# SECM feedback: limits of the approach curve

An approach curve gives the steady current $i$ of a disk tip against its distance $d$ from a flat substrate. Let the disk have radius $a$, and let $r_g$ be the outer radius of the insulating sheath around it. With

$$L=\frac{d}{a},\qquad RG=\frac{r_g}{a},\qquad I=\frac{i}{4nFDc^*a},$$

three limits are derived here:

| Substrate | Range | Limit |
|---|---|---|
| conducting | $L\ll1$, $L\ll RG-1$ | $I\to\pi/(4L)$ |
| conducting | $1\ll L\ll RG$ | $I\to1/[1-2\ln2/(\pi L)]$ |
| insulating | $L\ll1$, $L\ll RG-1$ | $I\to\pi L/(2\ln RG)$ |

## Premises

1. The mediator moves by diffusion alone, with diffusion coefficient $D$, in a steady state. Its concentration $c$ obeys $\nabla^2c=0$ and tends to $c^*$ far away.
2. The tip reaction transfers $n$ electrons per molecule and is diffusion-limited, so $c=0$ on the disk. The current is counted positive.
3. Disk and sheath lie in the plane $z=0$, parallel to the substrate at $z=d$. The substrate extends at least as far as the sheath. No species passes through the sheath.
4. A conducting substrate turns the tip product back into mediator at the diffusion limit. An insulating substrate is inert and impermeable.
5. For the thin gap over an insulator, the concentration at the mouth $r=r_g$ is set to $c^*$.

Premise 4 fixes $c$ on the conductor. Let the product have concentration $c_P$, diffusion coefficient $D_P$ and no bulk concentration. The sum $Dc+D_Pc_P$ obeys Laplace's equation. Its normal derivative vanishes on every solid surface, because one molecule of product forms for each molecule of mediator consumed, and conversely. The sum is therefore constant and equals $Dc^*$. On the conductor $c_P=0$, hence $c=c^*$ there, whatever the ratio $D_P/D$.

For conducting substrates we use the depletion $u=1-c/c^*$. It equals 1 on the disk and 0 on the substrate, and $\partial u/\partial z=0$ on the sheath. With

$$\Phi=\int_{\rm disk}\left(-\frac{\partial u}{\partial z}\right)dA,$$

the current is $i=nFDc^*\Phi$, so that $I=\Phi/(4a)$.

## The isolated disk

Without a substrate and with an infinite sheath, a disk at $u=1$ has Weber's flux density

$$q_0(r)=\frac{2}{\pi\sqrt{a^2-r^2}}.$$

Its integral is

$$\int_0^a q_0\,2\pi r\,dr=4\int_0^a\frac{r\,dr}{\sqrt{a^2-r^2}}=4a,$$

which gives $I=1$ and explains the normalisation.

If the disk carries a potential $v(r)$ instead of 1, Green's reciprocity gives

$$I=\frac1{4a}\int_{\rm disk}q_0\,v\,dA.\tag{1}$$

This is a weighted mean of $v$, because $q_0$ is positive and integrates to $4a$.

## Conducting substrate, far tip: images

Let $1\ll L\ll RG$. Between an insulating sheath and a substrate at $u=0$, the separated modes outside the disk are

$$\cos\frac{(m+\frac12)\pi z}{d}\;K_0\!\left(\frac{(m+\frac12)\pi r}{d}\right),\qquad m=0,1,2,\dots$$

where $K_0$ is the modified Bessel function. The slowest mode decays essentially as $e^{-\pi r/(2d)}$. Since $r_g\gg d$, the field has died out at the edge of the sheath, and we may extend the sheath to infinity.

**Step 1: remove the sheath.** Reflect the solution evenly in $z=0$. The sheath condition is then met by symmetry. The disk now emits from both faces, with total flux $2\Phi$, between two planes $z=\pm d$ at $u=0$.

**Step 2: remove the planes.** Each reflection in a plane at $u=0$ reverses the sign of the source. This places image disks at $z=2md$ with sign $(-1)^m$, for $m=\pm1,\pm2,\dots$, summed in order of increasing $|m|$.

**Step 3: find the potential of the images at the tip.** A source of total flux $2\Phi$ at distance $R$ contributes

$$\frac{2\Phi}{4\pi R}=\frac{2aI}{\pi R}.$$

With $R=2|m|d$, and two images for each $|m|$, the sum is

$$V=2\sum_{m=1}^{\infty}(-1)^m\,\frac{2aI}{\pi\,(2md)}
=\frac{2I}{\pi L}\sum_{m=1}^{\infty}\frac{(-1)^m}{m}
=-\frac{2\ln2}{\pi L}\,I.$$

**Step 4: close the equation.** The tip's own field must supply $v=1-V$ on the disk. Equation (1) then gives

$$I=1+\frac{2\ln2}{\pi L}\,I
\quad\Longrightarrow\quad
\boxed{I=\frac{1}{1-2\ln2/(\pi L)}}$$

**Step 5: bound the error of Step 3.** Two points on the tip and on an image disk have a lateral separation of at most $2a$. Hence

$$0\le\frac1{2md}-\frac1R\le\frac{(2a)^2}{2(2md)^3}=\frac{a^2}{4m^3d^3}.$$

The flux density on the tip is positive, because $u$ has its maximum there. Adding the bounds for all images changes $V$ by at most $I\zeta(3)/(\pi L^3)$, where $\zeta$ is the Riemann zeta function. Therefore

$$\frac1I=1-\frac{2\ln2}{\pi L}+\varepsilon,\qquad|\varepsilon|\le\frac{\zeta(3)}{\pi L^3}.$$

The error is of higher order in $1/L$ than the term kept.

## The rim of the disk in a thin gap

For $L\ll1$ the field near the rim varies over lengths of order $d\ll a$. There we neglect the curvature of the rim and use two flat coordinates: $x=r-a$, pointing outward, and $y=d-z$, the height above the substrate. Define

$$f+ig=\operatorname{arsinh}\exp\!\left[\frac{\pi(x+iy)}{2d}\right],\qquad 0\le y\le d.$$

Both $f$ and $g$ are harmonic, as the real and imaginary parts of an analytic function. Their boundary values follow by insertion and from the Cauchy–Riemann equations.

- On $y=0$ the exponential is real. Thus $g=0$ and $\partial f/\partial y=0$.
- On $y=d$ with $x<0$ the exponential is $i\tau$, where $\tau=e^{\pi x/(2d)}<1$. Since $\operatorname{arsinh}(i\tau)=i\arcsin\tau$, we have $f=0$ and $\partial g/\partial y=0$.
- On $y=d$ with $x>0$ we have $\tau>1$. Then $f=\operatorname{arcosh}\tau$, $g=\pi/2$ and $\partial f/\partial y=0$.

For $x\gg d$, $\operatorname{arsinh}w\to\ln(2w)$ gives

$$f\to\frac{\pi x}{2d}+\ln2,\qquad g\to\frac{\pi y}{2d}.\tag{2}$$

The function $f$ describes the rim over an insulator, and $g$ describes the rim over a conductor.

## Conducting substrate, near tip

Take $L\ll1$ and $L\ll RG-1$. Near the rim,

$$u(x,y)=\frac2\pi\,g(-x,y)$$

equals 1 on the disk ($x<0$) and 0 on the substrate, and it has no normal derivative on the sheath. Far under the disk it becomes $u=y/d$, by (2). This is the linear profile of a thin layer.

The flux leaving a strip of disk of width $X\gg d$ next to the rim, per unit length of rim, follows from $\partial g/\partial y=\partial f/\partial x$:

$$\int_{-X}^{0}\frac{\partial u}{\partial y}\bigg|_{y=d}dx
=\frac2\pi\bigl[f(X,d)-f(0,d)\bigr]
\to\frac Xd+\frac{2\ln2}{\pi}.$$

The first term is the uniform flux density $1/d$ times the width. The second is the excess due to the rim. Over the whole disk,

$$\Phi\simeq\frac{\pi a^2}{d}+2\pi a\,\frac{2\ln2}{\pi}=\frac{\pi a^2}{d}+4a\ln2 .$$

Division by $4a$ gives

$$I\simeq\frac{\pi}{4L}+\ln2,
\qquad\text{so that}\qquad
\boxed{I\to\frac{\pi}{4L}\quad(L\to0)}$$

The ratio of the rim term to the leading term is $4L\ln2/\pi$, which vanishes with $L$. The sheath radius does not enter.

## Insulating substrate, near tip

Over an insulator the mediator must enter at the mouth of the gap and diffuse inward. Here $v=c/c^*$ is the convenient variable.

**Step 1: average over the height.** For $a<r<r_g$ both walls are impermeable. Integrating

$$\frac1r\frac{\partial}{\partial r}\!\left(r\frac{\partial v}{\partial r}\right)+\frac{\partial^2v}{\partial z^2}=0$$

over $z$ removes the second term. The height average $\bar v$ therefore obeys $(r\bar v')'=0$, with solution

$$\bar v(r)=A\ln\frac ra+B.$$

**Step 2: find the current.** The inward flux through any cylinder in this range is $2\pi r d\,\bar v'=2\pi dA$. In the steady state all of it reaches the disk, so

$$I=\frac{2\pi dA}{4a}=\frac{\pi L}{2}\,A.$$

**Step 3: apply the condition at the mouth.** With $v=1$ at $r=r_g$, we have $A\ln RG+B=1$.

**Step 4: find $B$ from the rim.** For $L\ll1$ and $L\ll RG-1$, the function $v=(2dA/\pi a)\,f$ vanishes on the disk, has no flux through sheath or substrate, and has the required slope $A/a$ for $x\gg d$. For $x>0$ its height average is linear in $x$, by the flat form of Step 1. Equation (2) fixes this line, and at $x=0$ it gives

$$B=\frac{2dA}{\pi a}\ln2=\frac{2L\ln2}{\pi}\,A.$$

**Step 5: combine.** Eliminating $A$ and $B$,

$$I\simeq\frac{\pi L}{2\left[\ln RG+(2\ln2/\pi)L\right]},
\qquad\text{so that}\qquad
\boxed{I\to\frac{\pi L}{2\ln RG}\quad(L\to0,\ RG\ \text{fixed})}$$

**The wide-sheath limit.** By the maximum principle $0\le v\le1$. Hence $B=\bar v(a)\ge0$ and $\bar v(r_g)\le1$, even if premise 5 is dropped. It follows that $A\ln RG\le1$, and

$$I\le\frac{\pi L}{2\ln RG}$$

for every $L$. At fixed $L$ the steady current over an insulator thus vanishes as $RG\to\infty$.

## Numerical illustration: a tip over a glass layer

Consider a model wafer covered by a flat silica glass layer, treated as an inert, impermeable substrate. The assumed parameters are a disk radius of 500 nm, $RG=$ 10, a gap of 50 nm, $n=$ 1, a diffusion coefficient of 10⁻⁹ m²/s and a mediator concentration of 1 mol/m³. Premise 5 is kept.

The scaled distance is $L=$ 0.100. The normalising current is

$4nFDc^*a=$ 1.93 × 10⁻¹⁰ A.

For the glass layer, the limiting formula gives

$I=\pi L/(2\ln RG)=$ 0.0682,

or $i=$ 1.32 × 10⁻¹¹ A. Including the rim term gives $I=$ 0.0669, which is lower by 1.88 percent.

Now move the same tip, at the same distance, over a wide flat metal pad that regenerates the mediator at the diffusion limit. The leading formula gives $I=\pi/(4L)=$ 7.85, or $i=$ 1.52 × 10⁻⁹ A. The ratio of the two leading currents is

$$\frac{I_{\rm metal}}{I_{\rm glass}}=\frac{\pi/(4L)}{\pi L/(2\ln RG)}=\frac{\ln RG}{2L^2},$$

which equals 115 for this model.

$L$ is varied in the plot of the scaled current $I$ over metal and over glass, with $RG=$ 10 held fixed for the glass. As the tip approaches, the current rises over metal and falls over glass, so the two leading formulas move apart. Over metal, the curve with the rim term $\ln2$ merges with the leading formula at small $L$.

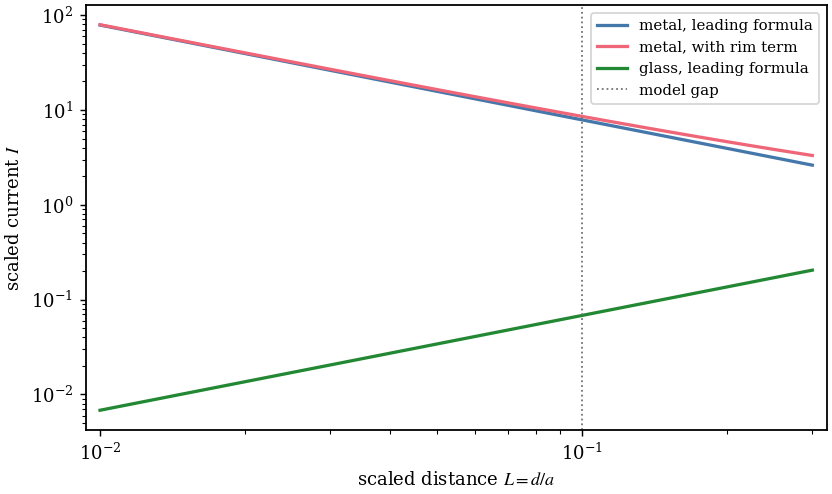

